# A π pulse with exchange left on: what if the drive is off centre?

**Student:** For a π pulse on one spin of an exchange-coupled pair, the quoted average infidelity is $\frac15(J/\hbar\Omega)^2$. It assumes a drive centred between the two conditional lines. Where does the centring enter?

**Lecturer:** Start from the Hamiltonian. Take two electron spins on a ³¹P donor pair, with the nuclear spins in fixed states, so that the hyperfine shifts are part of the electron frequencies $\omega_1$ and $\omega_2$. Our model keeps the Ising part of the exchange, $J S_{1z}S_{2z}=\frac J4\sigma_{z1}\sigma_{z2}$, and lets the drive act on spin 1 alone. The drive has frequency $\omega_d$, constant amplitude and duration $T=\pi/\Omega$.

Use the rotating-wave approximation, in a frame turning at $\omega_d$ for spin 1 and at $\omega_2$ for spin 2. With $\Delta=\omega_1-\omega_d$,

$$H=\frac{\hbar\Omega}{2}\sigma_{x1}+\frac{\hbar\Delta}{2}\sigma_{z1}+\frac J4\sigma_{z1}\sigma_{z2}.$$

The neighbour's $\sigma_{z2}$ is conserved. For its value $s=\pm1$, spin 1 has its line at $\omega_1+sJ/2\hbar$ and sees the detuning $\Delta+sJ/2\hbar$. Centring means $\Delta=0$.

**Student:** So the two detunings are then equal and opposite. What if I keep $\Delta$?

**Lecturer:** Define the scaled detuning

$$x_s=\frac{\Delta+sJ/2\hbar}{\Omega},\qquad r_s=\sqrt{1+x_s^2}.$$

Since $(\sigma_x+x_s\sigma_z)^2=r_s^2$, the pulse acts on spin 1 as

$$U_s=\cos\frac{\pi r_s}{2}-\frac{i}{r_s}\sin\frac{\pi r_s}{2}\,(\sigma_x+x_s\sigma_z).$$

The target is $V=-i\sigma_{x1}$, with the neighbour untouched. Each block contributes $2f_s$ to the trace of $V^\dagger U$, where

$$f_s=\frac{1}{r_s}\sin\frac{\pi r_s}{2}.$$

For unitary gates in dimension $d$, the fidelity averaged uniformly over pure input states is $F=(d+|\mathrm{Tr}\,V^\dagger U|^2)/[d(d+1)]$. Here $d=4$ and the trace is $4\bar f$, with $\bar f=(f_++f_-)/2$. Therefore

$$1-F=\frac45\left(1-\bar f^{\,2}\right).$$

**Student:** That still holds for any offset. Where is the first correction?

**Lecturer:** Expand for small $x_s$. The sine differs from 1 at order $x_s^4$, so $f_s=1-\frac12x_s^2+O(x_s^4)$. This gives

$$1-F\simeq\frac45\cdot\frac{x_+^2+x_-^2}{2}
=\frac15\left(\frac{J}{\hbar\Omega}\right)^2+\frac45\left(\frac{\Delta}{\Omega}\right)^2.$$

The first term is the quoted result. The second is the correction for an off-centre drive.

**Student:** Each square contains a product of $\Delta$ and $J$. Shouldn't the correction be linear in $\Delta$?

**Lecturer:** The cross terms are $+\Delta J/\hbar\Omega^2$ for $s=+1$ and $-\Delta J/\hbar\Omega^2$ for $s=-1$. The two-qubit average weights both blocks equally, so they cancel. If the neighbour is held in one $\sigma_{z2}$ eigenstate, a single $x_s^2$ counts and the linear term stays.

**Student:** Then let me put the drive exactly on the line for $s=-1$. Half of the basis states get a perfect flip. Why isn't that better than missing both lines?

**Lecturer:** Compare the mean squares. On that line $\Delta=J/2\hbar$, so $x_-=0$ and $x_+=J/\hbar\Omega$. The mean of $x_s^2$ is $\frac12(J/\hbar\Omega)^2$. In the centre both detunings are half as large as $x_+$, and the mean is $\frac14(J/\hbar\Omega)^2$. Driving on one line therefore doubles the leading infidelity, to $\frac25(J/\hbar\Omega)^2$. For a neighbour known to be in $s=-1$, your choice does give the perfect flip within this model.

**Student:** Put numbers in. We have $J/h=$ 20 kHz and a Rabi frequency $\Omega/2\pi=$ 200 kHz.

**Lecturer:** Then $J/\hbar\Omega=$ 0.10, and driving on one line means an offset $|\Delta|/2\pi=$ 10 kHz. The centred term is 0.00200, and the correction is another 0.00200. Their sum is 0.00400, while the expression with the full $f_s$ gives 0.00399.

**Student:** You measured the gate in the drive's rotating frame. My phase reference for spin 1 runs at $\omega_1$. Does the same correction apply?

**Lecturer:** No, an extra phase enters. Let the two frames coincide at the start of the pulse. At its end, the state in your frame is obtained from the state in the drive frame by $e^{i\Delta T\sigma_{z1}/2}$, so the gate becomes

$$U'=e^{i\Delta T\sigma_{z1}/2}\,U,\qquad \Delta T=\pi\frac{\Delta}{\Omega}.$$

In the product, the $\sigma_x$ part that overlaps with the target is multiplied by $\cos(\Delta T/2)$. The other terms of $U_s$, proportional to $1$ and $\sigma_z$, remain combinations of $1$ and $\sigma_z$ and add nothing to the overlap. Hence $\bar f$ is replaced by $\bar f\cos(\pi\Delta/2\Omega)$, and to second order

$$1-F'\simeq\frac15\left(\frac{J}{\hbar\Omega}\right)^2+\frac45\left(1+\frac{\pi^2}{4}\right)\left(\frac{\Delta}{\Omega}\right)^2.$$

For the donor pair, the cases compare as follows:

| Drive position and phase reference | Second order | Full expression |
|---|---:|---:|
| Centred, either reference | 0.00200 | 0.00200 |
| On one line, reference at $\omega_d$ | 0.00400 | 0.00399 |
| On one line, reference at $\omega_1$ | 0.00893 | 0.00889 |

**Student:** The added phase is known. Can't I remove the whole offset error by correcting it in software?

**Lecturer:** You can remove the part with $\pi^2/4$. Shifting the phase reference by the known angle $\Delta T$ undoes the factor $e^{i\Delta T\sigma_{z1}/2}$ and brings you back to the drive-frame result. The remaining error has a different axis. To first order in $x_s$,

$$V^\dagger U_s\simeq 1-i x_s\sigma_y,$$

which is a rotation about $y$ by $2x_s$. A further $z$ rotation by an angle $\zeta$ after the pulse multiplies $\bar f$ by $\cos(\zeta/2)$. Its magnitude is at most 1, so this rotation cannot raise the fidelity.

How much of the error does the phase correction remove at a given offset? The plot shows the full average infidelity for both references, with $J/h=$ 20 kHz and $\Omega/2\pi=$ 200 kHz held fixed. The gap between the curves is the part you can remove: it vanishes in the centre and widens to either side, while the lower curve keeps the error that only centring the drive reduces.

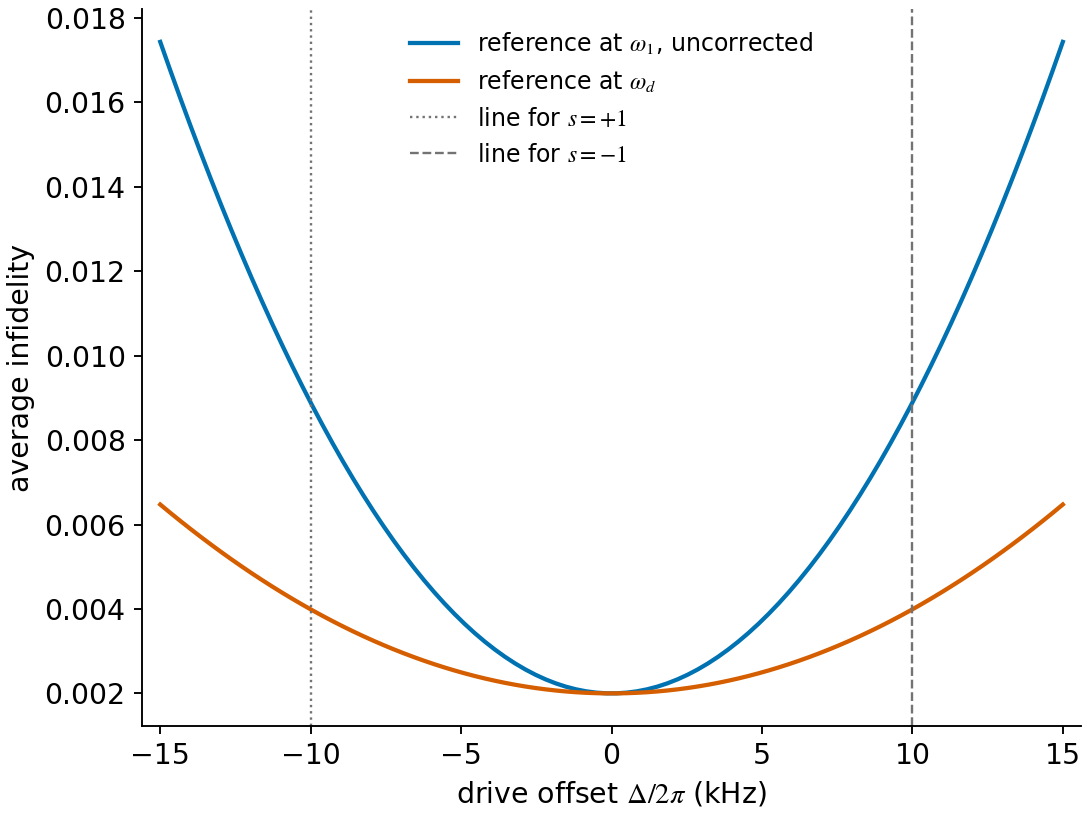

**Student:** How closely must I centre the drive if the offset may add at most 10 % to the centred infidelity?

**Lecturer:** Call that fraction $p$. With the reference at $\omega_d$, the ratio of the correction to the centred term is $(2\hbar\Delta/J)^2$. Thus

$$\frac{|\Delta|}{2\pi}\le\frac{J}{2h}\sqrt p,$$

or 3.16 kHz here. With an uncorrected reference at $\omega_1$, divide this bound by $\sqrt{1+\pi^2/4}$, which leaves 1.70 kHz. To second order, both bounds scale with $J$ and are independent of $\Omega$, because the centred term and the correction both fall as $1/\Omega^2$.